# Charge-transfer resonance from a metal continuum

## Model

- Metal: a flat band with $\rho$ states per unit energy, filled from $E_F-W$ to $E_F$ (zero temperature, independent electrons).
- Adsorbate: one empty level $E_a$ and one harmonic mode $\hbar\omega_k$ with lowering operator $b$. Electron transfer displaces the mode at unchanged frequency, with Huang–Rhys factor $S$.
- Each filled state $\varepsilon$ couples to $E_a$ through the same coordinate-independent dipole $\mu$, with damping $\Gamma>0$.

Keep the resonant A-term. With $E=E_a-\varepsilon$, photon energy $E_L$ and $z=E_L+i\Gamma$, one metal state contributes the Stokes amplitude

$$a_{10}=\mu^2\langle1|(H-z)^{-1}|0\rangle,\qquad H=E+\hbar\omega_k(b^\dagger-\sqrt S)(b-\sqrt S).$$

## Two vibrational states

To first order in $\sqrt S$, the basis $|0\rangle,|1\rangle$ suffices:

$$H=\begin{pmatrix}E&-\sqrt S\,\hbar\omega_k\\-\sqrt S\,\hbar\omega_k&E+\hbar\omega_k\end{pmatrix},\qquad a_{10}=\mu^2\sqrt S\left[\frac1{E-z}-\frac1{E+\hbar\omega_k-z}\right].$$

All paths share one final state, so amplitudes add. Integrate $\rho\,a_{10}$ from $E_{CT}=E_a-E_F$ to $E_{CT}+W$. The upper-limit logarithm vanishes as $W\to\infty$, leaving, on the principal branch,

$$\boxed{\alpha_{10}=\rho\mu^2\sqrt S\,L,\qquad L=\ln\frac{E_{CT}+\hbar\omega_k-E_L-i\Gamma}{E_{CT}-E_L-i\Gamma}}$$

## Profile

Put $y=(E_L-E_{CT})/\hbar\omega_k$ and $g=\Gamma/\hbar\omega_k$. The profile $|\alpha_{10}|^2$ is proportional to

$$|L|^2=\frac14\ln^2\frac{(1-y)^2+g^2}{y^2+g^2}+\left[\arctan\frac{1-y}{g}+\arctan\frac yg\right]^2,$$

which is symmetric about $y=1/2$. To locate its maxima, use

$$-L=\int_0^1\frac{du}{y-u+ig},\qquad L'=\frac{dL}{dy}=\frac1{(y+ig)(y-1+ig)}.$$

For $y\ge1$, the phases $\phi_0=\arg(y+ig)$ and $\phi_1=\arg(y-1+ig)$ obey $0<\phi_0<\phi_1\le\pi/2$. Then $\arg(-L)$ lies between $-\phi_1$ and $-\phi_0$, and so does $\arg(-L'/L)$. Hence $\mathrm{Re}(L'/L)<0$ and $|L|$ falls. By symmetry, **every maximum lies between $E_{CT}$ and $E_{CT}+\hbar\omega_k$**.

The curvature at the centre is

$$\left.\frac{d^2|L|^2}{dy^2}\right|_{1/2}=\frac{2\,[1-4g\arctan(1/(2g))]}{(g^2+1/4)^2}.$$

The centre is a maximum for $g>$ 0.214. Below this value it is a minimum and the peak splits.

## Electrode potential

Raising the potential by $U$ lowers $E_F$ by $eU$ ($e>0$) and adsorbate levels by $(1-\beta)eU$. Take $\beta>0$, $\rho$, $\mu$, $S$, $\omega_k$ and $\Gamma$ constant. The profile then shifts rigidly with $E_{CT}$.

Transfer from a filled adsorbate level $E_d$ into a flat band of empty states gives the same integral, with threshold $E_F-E_d$.

| Direction | $E_{CT}$ | $dE_L^{\rm peak}/dU$ |
|---|---|---|
| metal → molecule | $E_a-E_F$ | $+\beta e$ |
| molecule → metal | $E_F-E_d$ | $-\beta e$ |

The sign of the slope identifies the direction.

## Numbers: a model of pyridine on Ag

Define $U=0$ where $E_F$ lies below the vacuum level by the Ag(100) work function, 4.36 eV (compiled value, Patra 2017). Assume $E_a$ lies 2.2 eV below vacuum there, $\hbar\omega_k=$ 0.12 eV, $\Gamma=$ 0.05 eV and $\beta=$ 0.5. The results are the model's.

With $g=$ 0.417, the peak is at the centre:

| $U$ (V) | $E_{CT}$ (eV) | Peak $E_L$ (eV) |
|---|---|---|
| 0 | 2.16 | 2.22 |
| −0.4 | 1.96 | 2.02 |
| −0.8 | 1.76 | 1.82 |

At fixed $E_L=$ 1.9 eV, a potential scan peaks at −0.64 V. An assumed narrower $\Gamma=$ 0.01 eV gives two maxima, 8.5 and 111.5 meV above $E_{CT}$.

The plot below shows $|L|^2$ against $y$ for these two dampings, $g=$ 0.417 and $g=$ 0.0833, and for the splitting threshold $g_c=$ 0.214. As the damping falls, the single peak at $y=1/2$ grows, flattens at $g_c$ and then splits into two maxima of equal height. Every maximum stays between the marked energies $E_{CT}$ and $E_{CT}+\hbar\omega_k$.

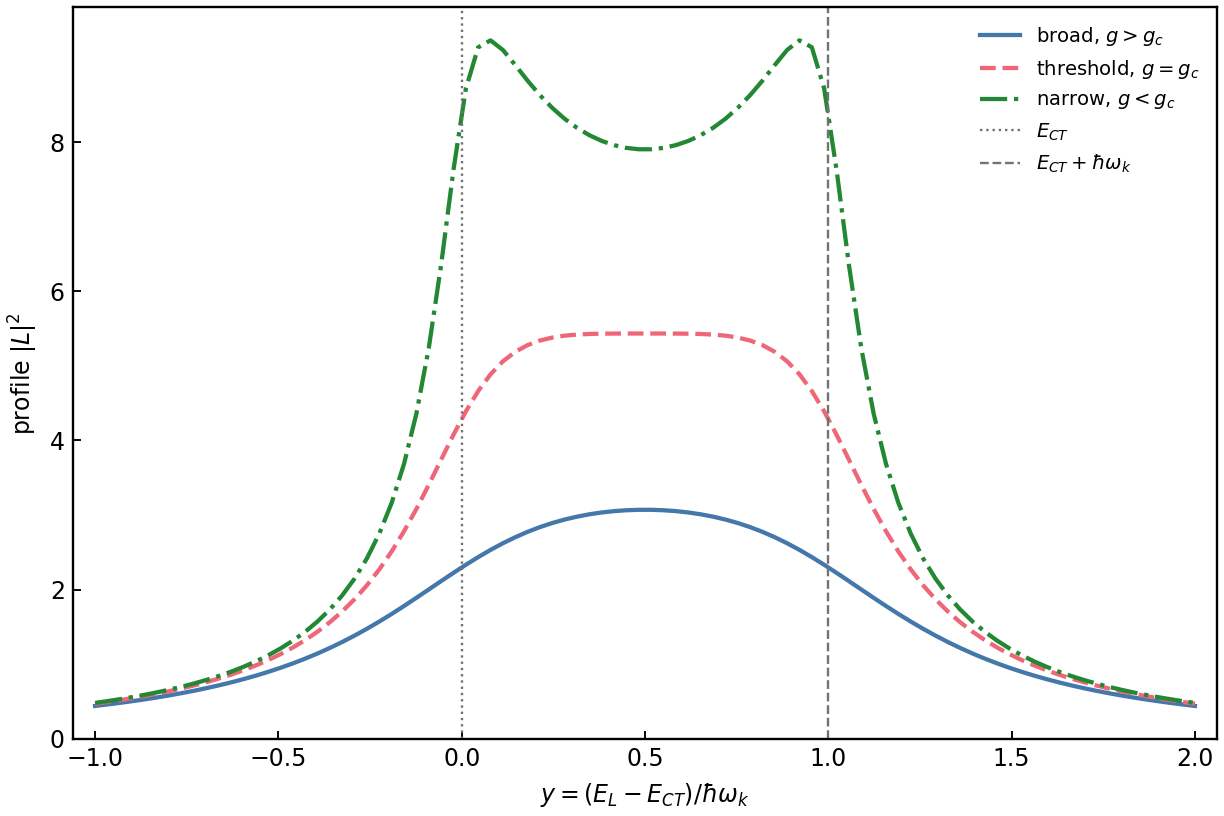

## Comparison with general $S$

The eigenstates $|\tilde v\rangle$ of the full $H$ have energies $E+v\hbar\omega_k$ and Franck–Condon products

$$\langle1|\tilde v\rangle\langle\tilde v|0\rangle=\sqrt S\,(P_v-P_{v-1}),\qquad P_v=\frac{e^{-S}S^v}{v!},\quad P_{-1}=0.$$

Regrouping by $P_v$ and integrating over the band gives

$$\alpha_{10}=\rho\mu^2\sqrt S\sum_{v=0}^\infty P_v\,L(y-v).$$

The two-state result is the leading term as $S\to0$. For $g=$ 0.417, an assumed $S=$ 0.05 puts the peak at $y=$ 0.49, inside the window $0<y<1$. An assumed $S=$ 2 puts it at $y=$ 1.5, outside.

The single logarithm and its window thus rest on small $S$. The linear shift and its sign hold for any $S$, because $E_L$ and $U$ enter through the single variable $y$.